\section{How deep does the Trivelpiece--Gould wave reach?}

\textbf{Question.} A model of a chlorine etcher runs at 13.56 MHz, 1 Pa and 5 mT. How does the inward penetration depth of its Trivelpiece--Gould wave respond if one changes, one at a time, (a) the field to 10 mT, (b) the pressure to 2 Pa, (c) the pressure to 10 Pa, (d) the frequency to 27.12 MHz, or (e) the electron density by a factor of two?

Assumed parameters are the axial wavenumber $k_z=$ 30 m$^{-1}$, the electron density $n=$ 3 × 10¹⁶ m$^{-3}$, and the collision frequency $\nu=$ 2 × 10⁷ s$^{-1}$ at 1 Pa, with $\nu$ proportional to pressure. Whatever is not named in a change stays fixed.

\subsection*{The depth}

Uniform, cold electrons fill $x>0$; ions are immobile, and $\mathbf B_0=B_0\hat{\mathbf z}$. Fields vary as $e^{i(k_xx+k_zz-\omega t)}$ with $k_z>0$. Let $\tilde\omega=\omega+i\nu$, $\omega_c=eB_0/m$ and $\omega_p^2=ne^2/(\varepsilon_0m)$. The linearised electron momentum equation gives
\begin{equation}
\mathbf E=-\frac{im\tilde\omega}{ne^2}\mathbf J+\frac{\mathbf J\times\mathbf B_0}{ne}.
\end{equation}
For $\omega_p^2\gg\omega_c^2$ we omit the displacement current, so $\nabla\times\mathbf B=\mu_0\mathbf J$ and $\nabla\cdot\mathbf J=0$. Taking the curl of $\mathbf E$ and using $\nabla\times\mathbf E=i\omega\mathbf B$, we find for modes with $\nabla\times\mathbf B=\beta\mathbf B$
\begin{equation}
\tilde\omega\beta^2-k_z\omega_c\beta+\frac{\omega\omega_p^2}{c^2}=0,
\qquad \beta^2=k_x^2+k_z^2 .
\end{equation}
The branches are well separated if $q=\omega\omega_p^2|\tilde\omega|/(c^2k_z^2\omega_c^2)\ll1$. The larger root is then
\begin{equation}
\beta\simeq\frac{k_z\omega_c}{\tilde\omega}-\frac{\omega\omega_p^2}{c^2k_z\omega_c}.
\end{equation}
To leading order, and for $|\tilde\omega|\ll\omega_c$, $k_x\simeq\pm k_z\omega_c/\tilde\omega$. Decay towards increasing $x$ requires $\operatorname{Im}k_x>0$, which selects the minus sign. The amplitude falls as $e^{-x/L}$ with
\begin{equation}
L=\frac{\omega^2+\nu^2}{k_z\nu\omega_c}.
\end{equation}

\subsection*{Prediction by reasoning}

\begin{itemize}
\item[(a)] $L\propto1/B_0$: doubling the field halves the depth.
\item[(b)] Here $\nu<\omega$ before and after the change. More collisions increase the damping, and $L$ falls.
\item[(c)] Write $L\propto r+1/r$ with $r=\nu/\omega$. The minimum lies at $r=1$, and $r$ and $1/r$ give equal depths. The pressure rise carries $r$ from 0.235 to 2.35, past the minimum but short of the mirror point 4.26. The depth falls, then partly recovers; its net change is negative.
\item[(d)] The numerator grows with $\omega^2$. Since $\nu$ is nonzero, doubling $\omega$ raises $L$ by less than a factor of four.
\item[(e)] Density is absent from $L$. Its first correction to $\beta$ is real, so it shifts the phase variation but not the decay at that order.
\end{itemize}

\subsection*{Calculation}

The last column solves the quadratic and $k_x^2=\beta^2-k_z^2$ without the expansions in $q$ and $|\tilde\omega|/\omega_c$.

\begin{center}
\begin{tabular}{lccc}
Case & $L/L_0$ & $L$ (mm) & $L$, quadratic (mm)\\ \hline
Initial & 1 & 14.5 & 14.4\\
(a) 10 mT & 0.500 & 7.26 & 7.25\\
(b) 2 Pa & 0.578 & 8.39 & 8.34\\
(c) 10 Pa & 0.617 & 8.96 & 8.68\\
(d) 27.12 MHz & 3.84 & 55.8 & 54.5\\
(e) $2n$ & 1 & 14.5 & 14.4
\end{tabular}
\end{center}

The calculated signs agree with the predictions. In this model the pressure of least penetration, where $\nu=\omega$, is 4.26 Pa.

The fall and partial recovery in prediction (c) appear when the depth is plotted against pressure, with 13.56 MHz, 5 mT, $k_z=$ 30 m$^{-1}$ and $n=$ 3 × 10¹⁶ m$^{-3}$ held fixed. Between 1 Pa and 10 Pa the curve passes through its minimum and rises again, but stays below its initial value. The quadratic shows the same behaviour and drops visibly below the formula for $L$ at high pressure, where $|\tilde\omega|$ is no longer small compared with $\omega_c$.

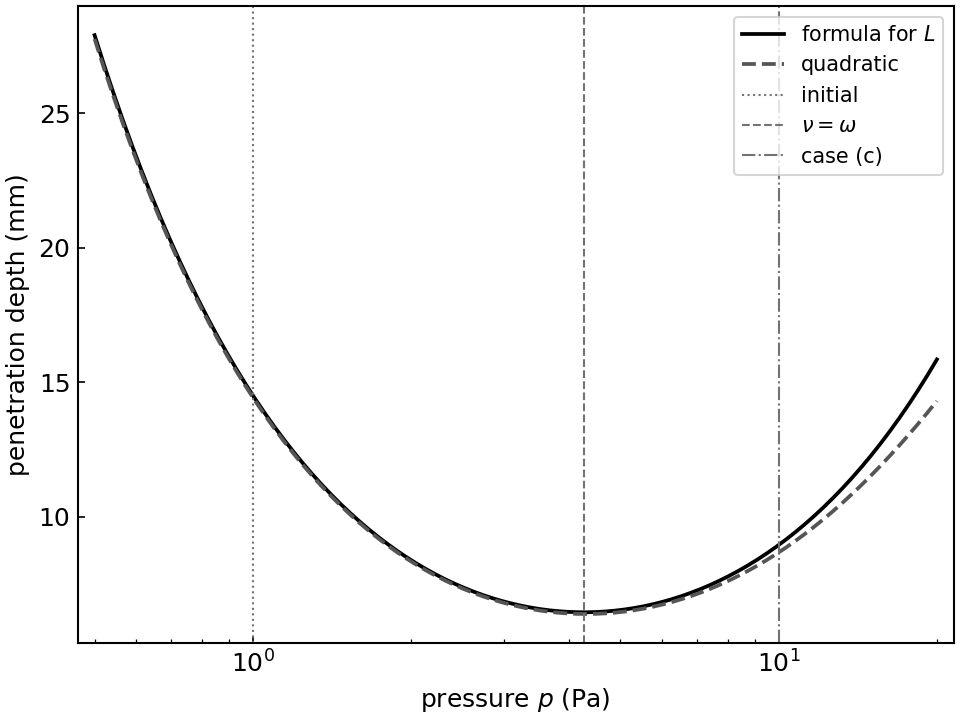

